# How a voltammogram is computed one step at a time

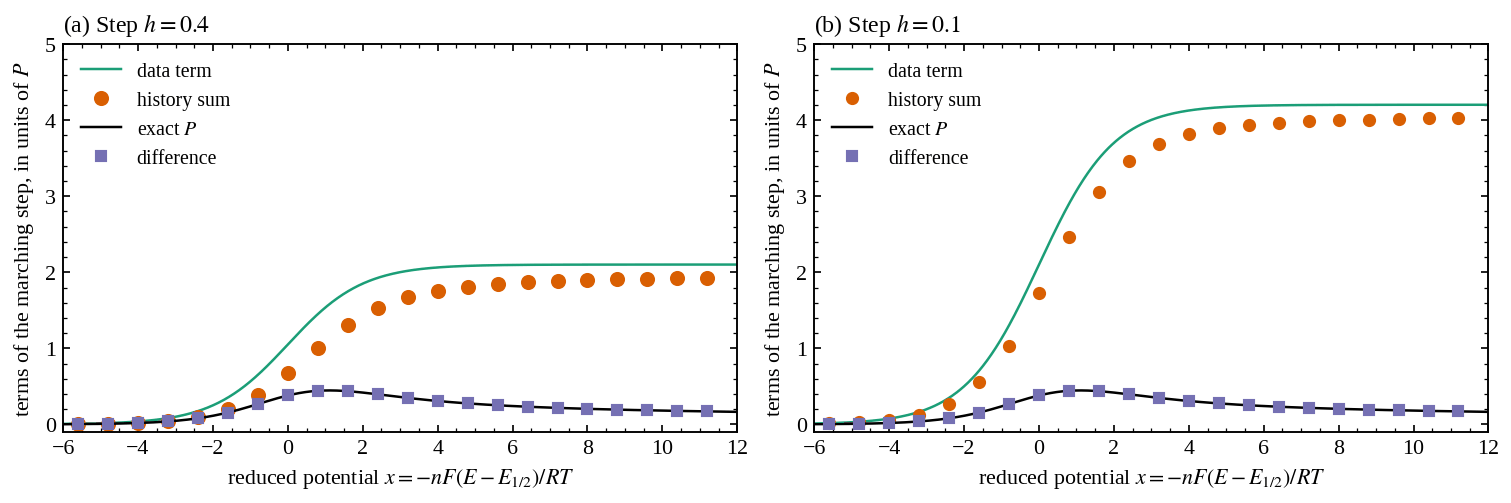

An electrode in unstirred solution reduces a dissolved species O while its potential is swept steadily negative. The current at any moment depends on all the current that flowed before, because earlier consumption has left the solution near the surface depleted. The figure takes apart a single step of an algorithm that handles this memory.

**The condition to be met.** Let $x$ be the reduced potential on the horizontal axis. It grows uniformly during the sweep, so it also serves as a clock. For electron transfer fast enough to stay at equilibrium, the potential alone fixes the fraction of O missing at the surface:

$$g(x)=\frac{1}{1+e^{-x}}.$$

**What past current contributes.** Material removed at an earlier time $y$ leaves a deficit that spreads into the solution. For diffusion to a flat electrode, its effect at the surface fades as $1/\sqrt{x-y}$. Adding up all earlier contributions must give the required depletion:

$$\frac{1}{\sqrt{\pi}}\int_{-\infty}^{x}\frac{P(y)}{\sqrt{x-y}}\,dy=g(x).$$

Here $P$ is the current in dimensionless form, for a sweep begun long before the wave.

**Isolating the newest value.** Divide the past into steps of length $h$ and join the values of $P$ by straight lines. The kernel $1/\sqrt{x-y}$ can then be integrated exactly, even though it is infinite at $y=x$. The newest value $P_n$ receives the weight $4\sqrt h/(3\sqrt\pi)$. Dividing the whole equation by this weight gives

$$P_n=\underbrace{\frac{3\sqrt\pi}{4\sqrt h}\,g(x_n)}_{\text{data term}}-\underbrace{\sum_{k\ge1}w_kP_{n-k}}_{\text{history sum}},$$

with $w_k=(k+1)^{3/2}-2k^{3/2}+(k-1)^{3/2}$.

The teal curve is the depletion demanded now, and the orange circles are the depletion still left over from earlier current. The present current has to supply what is missing between them. That gap, measured from zero, is plotted as the squares.

**Why there is a peak.** Follow the gap from left to right in either panel. It widens while the teal curve climbs faster than the orange circles, and it narrows once the circles climb faster. The current peaks where the two slopes are equal.

The teal curve also tells how empty the surface is at that moment, since its height divided by its plateau height is $g$. Find the top of the black curve in panel (a) and go straight up to teal. You arrive at about three quarters of the plateau, so roughly a quarter of the O is still present at the surface when the current begins to fall.

**Why the circles stay below the plateau.** At the right, the surface is practically empty and the demand no longer changes. Old deficits keep fading, however, as fresh O diffuses in. A current must continue to flow just to hold the surface empty. It declines slowly, approaching $1/\sqrt{\pi x}$, and this is the long tail of the black curve.

**What the step size changes.** Compare the teal plateaus in the two panels. The step is four times smaller in (b), yet the plateau is only twice as high. The square root in the newest value's weight is responsible: recent deficits have hardly spread, so even a short last step retains a large influence on the surface. Shortening it fourfold only halves that influence, and dividing by half the weight doubles the data term.

The physical current cannot depend on $h$, so the history sum has to grow along with the data term. At $x=8$ the subtraction reads roughly

$$2.1-1.9=0.2\quad\text{in (a)},\qquad 4.2-4.0=0.2\quad\text{in (b)}.$$

The same small answer now comes from larger numbers that nearly cancel.

**What the cancellation costs.** Suppose $g$ is wrong by 0.01 at one step near $x=8$. The data term multiplies this by its plateau height, so $P$ is wrong by 0.021 in (a) and 0.042 in (b), about 10% and 20% of the current there. At the next step, the faulty value enters the history sum with weight $w_1=2^{3/2}-2\approx0.83$ and is subtracted. The next current is therefore wrong in the opposite direction, by 0.83 times as much. An isolated error in the data appears as a spike followed by a counter-spike.

**What a smaller step buys.** Straight lines miss the curvature of $P$, and the resulting error shrinks as $h^2$. The squares lie on the exact curve in both panels, but their history sums were built from exact earlier currents, so they test one step at a time. When the algorithm runs on its own output, the leading error at the peak is estimated as 0.0012 for $h=0.4$ and 0.00008 for $h=0.1$. Both are too small to see on these axes.

The better setting therefore depends on how well $g$ is known. If it comes from the formula, its error is negligible and a smaller step improves the result, at about sixteen times the work for a fourfold reduction. If it carries random errors of 0.01, the coarser step is the better of the two: its interpolation error is far below the noise, and it amplifies that noise half as much.